Optimum bromine content of a chain-scission resist for soft X-rays

Problem

A positive resist is a linear copolymer of methyl methacrylate (unit A, C₅H₈O₂, mass m_A = 100.1 amu) and 2-bromoethyl methacrylate (unit B, C₆H₉BrO₂, mass m_B = 193.0 amu). Each unit B carries one bromine atom of mass m_Br = 79.9 amu. A film of thickness d = 4 µm is exposed at normal incidence to monochromatic X-rays of wavelength λ = 0.75 nm. The exposure E is the incident energy per unit area. It is sufficient when the number-average molar mass M_n has fallen to M_f = 10 kg/mol or less at every depth.

The resist is a model system with the following assumed parameters, and all numerical results are those of this model.

• Density, the same at every composition: ρ = 1.4 g/cm³.
• Initial number-average molar mass, the same at every composition: M_n0 = 500 kg/mol.
• Scission yield, the same at every composition in parts (a) to (d): G_s = 0.02 main-chain scissions per eV absorbed.
• Mass absorption coefficient of bromine at λ: μ_Br = 5000 cm²/g.
• Mass absorption coefficient of the remainder (C, H and O together) at λ: μ_R = 700 cm²/g.

Take the following premises. The beam obeys the Beer–Lambert law with an absorption coefficient α, defined with the natural exponential, which is uniform and does not change during exposure. The surface reflects nothing, and the substrate returns neither photons nor electrons. Energy is deposited at the depth where it is absorbed, and the number of scissions is proportional to it. The chains do not crosslink, and the film loses no mass. The mass absorption coefficients add in proportion to the mass fractions.

(a) Derive the least sufficient exposure E_f as a function of α.

(b) Find the α that minimises E_f at fixed G_s, ρ and d. For this optimum give the exposure, the photon fluence, the absorbed fraction and M_n at the top surface.

(c) Find the bromine mass fraction w and the mole fraction x of unit B that realise the optimum.

(d) Compare the optimum with the two homopolymers. Find the range of w in which E_f exceeds its minimum by a factor of at most q = 1.05.

(e) Let the yield depend on composition as G_s(1 + kw), with an assumed k = 0.5. Find the new optimum.

Solution

(a) Required exposure

Measure the depth z from the illuminated surface. The energy per area that reaches z is E exp(−αz). A slab of thickness dz absorbs the difference between what enters and what leaves it, so the absorbed energy per volume is

D(z) = −d[E exp(−αz)]/dz = αE exp(−αz).   (1)

By the definition of the number average, the film contains ρN_A/M_n chains per volume, where N_A is the Avogadro constant. Each scission of a linear chain adds one chain, wherever along the chain it occurs. There are G_s D(z) scissions per volume, and therefore

ρN_A/M_n(z) = ρN_A/M_n0 + G_s αE exp(−αz).   (2)

The right side decreases with depth, so M_n is largest at the bottom. The exposure is thus sufficient when M_n(d) ≤ M_f. Setting M_n(d) = M_f in (2) and solving for E gives

E_f = ρN_A (1/M_f − 1/M_n0) exp(αd)/(G_s α).   (3)

Write this as E_f = D_f exp(αd)/α, where

D_f = ρN_A (1/M_f − 1/M_n0)/G_s

is the energy per volume that must be absorbed at the bottom. The required number of scissions per volume is

ρN_A (1/M_f − 1/M_n0) = 1.4 g/cm³ × 6.022 × 10²³ mol⁻¹ × 9.80 × 10⁻⁵ mol/g = 8.26 × 10¹⁹ cm⁻³.

Dividing by the yield gives

D_f = (8.26 × 10¹⁹ cm⁻³)/(0.02 eV⁻¹) = 4.13 × 10²¹ eV/cm³ = 662 J/cm³.

With α in cm⁻¹, the quotient D_f/α is in J/cm², the unit of an exposure.

(b) Optimum absorption

Introduce the optical thickness u = αd. At fixed G_s and ρ, the quantity D_f does not depend on α, and

E_f = D_f d exp(u)/u,   (4)

dE_f/du = D_f d exp(u)(u − 1)/u².

The derivative is negative for u < 1 and positive for u > 1. Below u = 1, raising α gains more through the prefactor α in (1) than it loses through the attenuation exp(−αd); above u = 1 the loss prevails. The global minimum, marked by an asterisk, is therefore at

α*d = 1,   E* = e D_f d,   (5)

where e is the base of natural logarithms. In numbers,

α* = 1/(4.00 × 10⁻⁴ cm) = 2500 cm⁻¹,

E* = e × 662 J/cm³ × 4.00 × 10⁻⁴ cm = 0.720 J/cm².

One photon carries hc/λ = 1650 eV = 2.65 × 10⁻¹⁶ J, so the incident photon fluence is E*λ/(hc) = 2.72 × 10¹⁵ cm⁻².

Integrating (1) from 0 to d gives the absorbed energy per area, E[1 − exp(−αd)]. At the optimum the film absorbs the fraction 1 − 1/e = 0.632 of the incident energy.

By (1), the top surface receives D(0) = e D_f. Equation (2) then gives

1/M_n(0) = 1/M_n0 + e (1/M_f − 1/M_n0),

so that M_n rises from 3.73 kg/mol at the top to 10 kg/mol at the bottom.

(c) Composition

The additivity of the mass absorption coefficients gives

α = ρ[(1 − w)μ_R + wμ_Br].

The optical thickness is therefore linear in w:

u = u₀ + bw,   u₀ = ρdμ_R,   b = ρd(μ_Br − μ_R).   (6)

With the mass per area ρd = 5.60 × 10⁻⁴ g/cm², the two pure numbers are u₀ = 0.392 and b = 2.41. The condition u = 1 requires

w* = (1 − u₀)/b = 0.252.

An average repeat unit has the mass (1 − x)m_A + x m_B, of which x m_Br is bromine. Hence

w = x m_Br/[(1 − x)m_A + x m_B],

and solving for x gives

x = w m_A/[m_Br − w(m_B − m_A)].   (7)

The largest available bromine fraction, at x = 1, is w_max = m_Br/m_B = 0.414. Since 0 < w* < w_max, the optimum can be reached with these two units. Equation (7) gives

x* = (25.3 amu)/(56.4 amu) = 0.448.

(d) Homopolymers and composition window

Dividing (4) by E* from (5) leaves a function of u alone:

E_f/E* = exp(u − 1)/u.   (8)

For the bromine-free homopolymer A, u = u₀ = 0.392. The ratio is 1.39, and E_f = 1.00 J/cm².

For the homopolymer B, u = u₀ + b w_max = 1.39. The ratio is 1.06, and E_f = 0.764 J/cm².

The optimum copolymer thus saves 28 % of the exposure needed by homopolymer A, and bromination beyond w* raises the exposure again.

The ratio (8) falls monotonically to 1 at u = 1, rises monotonically afterwards, and diverges for u → 0 and u → ∞. The equation exp(u − 1)/u = q therefore has two roots. Numerical solution for q = 1.05 gives u₋ = 0.719 and u₊ = 1.35. By (6), the exposure stays within the factor q of its minimum for

0.136 ≤ w ≤ 0.396,

which by (7) corresponds to 0.202 ≤ x ≤ 0.920.

(e) Yield that depends on composition

Replacing G_s by G_s(1 + kw) in (3), and keeping E* for the value found in (b), gives

E_f/E* = exp(u − 1)/[u(1 + kw)],   u = u₀ + bw.   (9)

The logarithmic derivative is

d(ln E_f)/dw = b(1 − 1/u) − k/(1 + kw).

The second derivative, b²/u² + k²/(1 + kw)², is positive, so a stationary point is the minimum. Define p = b/k − u₀ = 4.42. Then 1 + kw = (k/b)(u + p), and the first derivative vanishes when

(u − 1)(u + p) = u,   that is,   u² + (p − 2)u − p = 0.

The product of the roots is −p < 0, so one root is positive:

u′ = [2 − p + √(p² + 4)]/2 = 1.22.   (10)

Equations (6) and (7) give w′ = 0.342, which is below w_max, and x′ = 0.711. By (9), the exposure at this composition is 0.627 J/cm², compared with 0.639 J/cm² at αd = 1 under the same yield law.

Because √(p² + 4) > p, equation (10) gives u′ > 1: a yield that rises with bromine content moves the optimum to stronger absorption. As k → 0, p → ∞ and u′ → 1, which recovers the condition αd = 1 for fixed yield and density.

The shift of the optimum appears when (8) and (9) are plotted as E_f against w, from homopolymer A to homopolymer B, for d = 4 µm and ρ = 1.4 g/cm³. At fixed yield the minimum at w* = 0.252 is shallow, and the curve stays below the line qE*, with q = 1.05, between w = 0.136 and w = 0.396. With k = 0.5 the exposure is lower at every w > 0, and the minimum moves to w′ = 0.342.

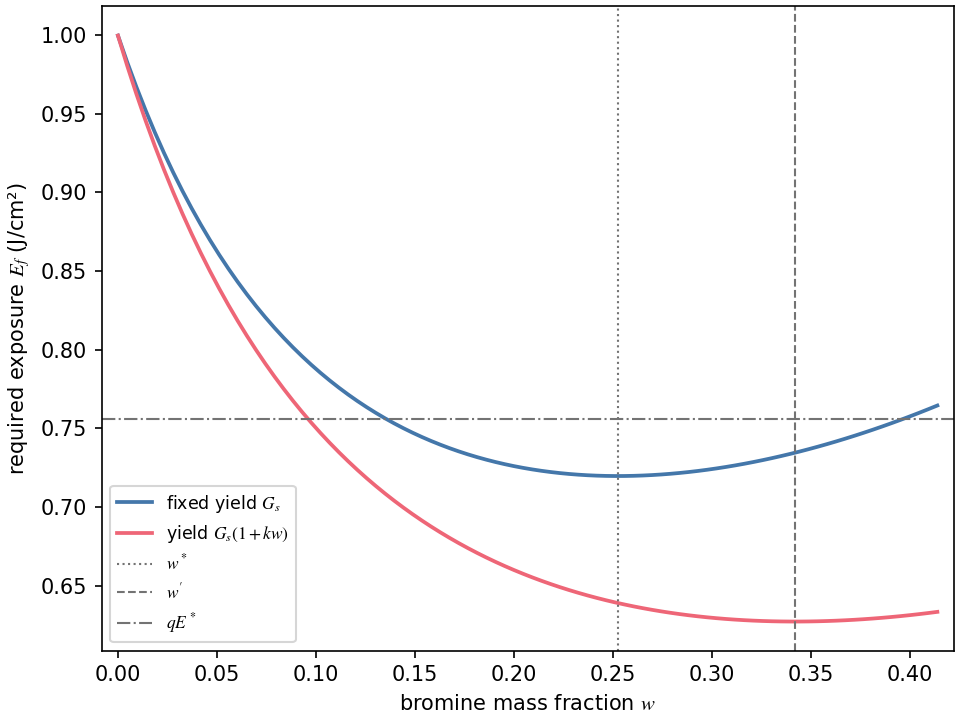

